# Contact radius and mobility from random-dopant noise in a spreading-resistance map

## Problem

A tomographic scan maps the spreading resistance of a phosphorus-doped silicon source region. One reading is taken at each of many well-separated sites. A second series repeats the reading at one fixed site. The data below were made for this exercise and rounded as data are; the uncertainties are standard uncertainties with independent errors.

| Quantity | Value | Uncertainty |
|---|---|---|
| Mean carrier density $n$, known separately | 10²⁰ cm⁻³ | 3 × 10¹⁸ cm⁻³ |
| Mean spreading resistance $\bar R$ | 220 Ω | 4 Ω |
| Site-to-site scatter $s_t$, relative to $\bar R$ | 5.4 % | 0.2 % |
| Repeat scatter $s_r$, relative to $\bar R$ | 2.0 % | 0.1 % |

Find the contact radius $a$, the mobility $\mu$ and their uncertainties.

## Model

The probe is a perfectly conducting hemisphere of radius $a$ set into the flat surface of a half-space. The free surface is insulating and the return electrode is at infinity. Probe and return electrode add no resistance. The mobility is constant. Each donor supplies one carrier at its own position, and donor positions follow Poisson statistics. The resistance is calculated to first order in the density fluctuation $\delta n$. Instrument noise is additive, independent of the donors and equally strong at all sites.

**Mean resistance.** With voltage $V$ on the probe, the unperturbed field is $E_0=Va/r^2$. For uniform conductivity $\sigma=q\mu n$, where $q$ is the elementary charge, the dissipated power gives

$$G=\frac{1}{V^2}\int\sigma E_0^2\,dV_r=2\pi a\sigma,\qquad \bar R=\frac{1}{2\pi a q\mu n}.$$

Here $dV_r$ is the volume element, and the integral covers the half-space outside the probe.

**Response to a fluctuation.** At fixed electrode voltages, the power is stationary with respect to changes of the potential. The first-order change of $G$ therefore comes from $\delta\sigma$ at the unperturbed field:

$$\frac{\delta R}{\bar R}=-\frac{\delta G}{G}=-\int w(r)\,\frac{\delta n}{n}\,dV_r,\qquad w(r)=\frac{a}{2\pi r^4}.$$

The weight $w$ integrates to 1, so a uniform relative rise in density lowers the resistance by the same fraction to first order.

**Variance.** Poisson statistics give $\langle\delta n(\mathbf r)\,\delta n(\mathbf r')\rangle=n\,\delta(\mathbf r-\mathbf r')$. Hence

$$s_d^2=\frac1n\int w^2\,dV_r=\frac{a^2}{2\pi n}\int_a^\infty\frac{dr}{r^6}=\frac{1}{10\pi n a^3}.$$

The part of this variance that arises between $r=a$ and $r=b$ is $1-(a/b)^5$. For $b=2a$ it is $31/32$, whereas the same shell supplies half of the mean resistance.

## Inversion

Repeats at a fixed site see the same donors, so their scatter contains instrument noise alone. Independent variances add, which gives

$$D\equiv s_d^2=s_t^2-s_r^2.$$

The two unknowns follow in turn:

$$a=(10\pi nD)^{-1/3},\qquad \mu=\frac{1}{2\pi q n a\bar R}.$$

The donor scatter is $s_d=$ 5.02 %. It yields $a=$ 5.02 nm, and the mean resistance then yields $\mu=$ 89.9 cm² V⁻¹ s⁻¹.

If the repeat noise were left in, $s_t^2$ would replace $D$ and the radius would come out as 4.78 nm, which is too small within the model.

The donor scatter falls steadily as the contact radius grows, so each level of scatter picks out a single radius. The curve is $s_d=(10\pi na^3)^{-1/2}$ at fixed $n=$ 10²⁰ cm⁻³, and the horizontal lines mark the measured scatter with and without the repeat noise. The line with the noise left in meets the curve at the smaller radius.

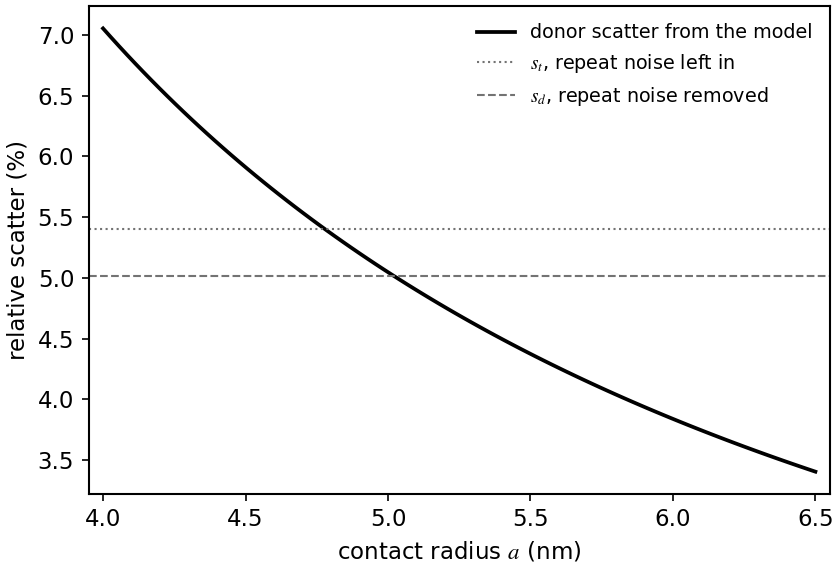

## How the data errors carry through

Let $u_x$ be the standard uncertainty of $x$, and let $e_x=u_x/x$. Differentiating $D$ gives $dD=2s_t\,ds_t-2s_r\,ds_r$, so to first order

$$e_D=\frac{2\sqrt{s_t^2u_{s_t}^2+s_r^2u_{s_r}^2}}{D}.$$

This is 8.7 %. The denominator is a difference of variances, so at fixed $s_t$ and fixed uncertainties $e_D$ grows as $s_r$ approaches $s_t$.

The radius obeys

$$d\ln a=-\tfrac13\,d\ln n-\tfrac13\,d\ln D,\qquad e_a=\tfrac13\sqrt{e_n^2+e_D^2}.$$

The mobility contains $a$, which itself depends on $n$. Insert $a$ before combining errors:

$$d\ln\mu=-\tfrac23\,d\ln n+\tfrac13\,d\ln D-d\ln\bar R,$$

$$e_\mu=\sqrt{\tfrac49e_n^2+\tfrac19e_D^2+e_{\bar R}^2}.$$

The shared inputs correlate the two results:

$$\operatorname{cov}(\ln a,\ln\mu)=\tfrac19\left(2e_n^2-e_D^2\right).$$

The correlation coefficient is this covariance divided by $e_ae_\mu$, here −0.53. An overestimated radius thus tends to accompany an underestimated mobility.

## Answer

| Parameter | Inferred value | Standard uncertainty |
|---|---|---|
| $a$ | 5.02 nm | 0.15 nm |
| $\mu$ | 89.9 cm² V⁻¹ s⁻¹ | 3.6 cm² V⁻¹ s⁻¹ |

## Consequence for finer tomography

Take the resolution length as proportional to $a$. At fixed $n$, the relative donor scatter varies as $a^{-3/2}$. Since $\bar R\propto a^{-1}$, the scatter in ohms varies as $a^{-5/2}$.

Halving the inferred radius multiplies $s_d$ by $2\sqrt2$, to 14.2 %. Averaging repeats at one site lowers the instrument noise but leaves this donor contribution unchanged, because the donors stay in place. It is the statistical floor for inferring the mean density from a single site in this model.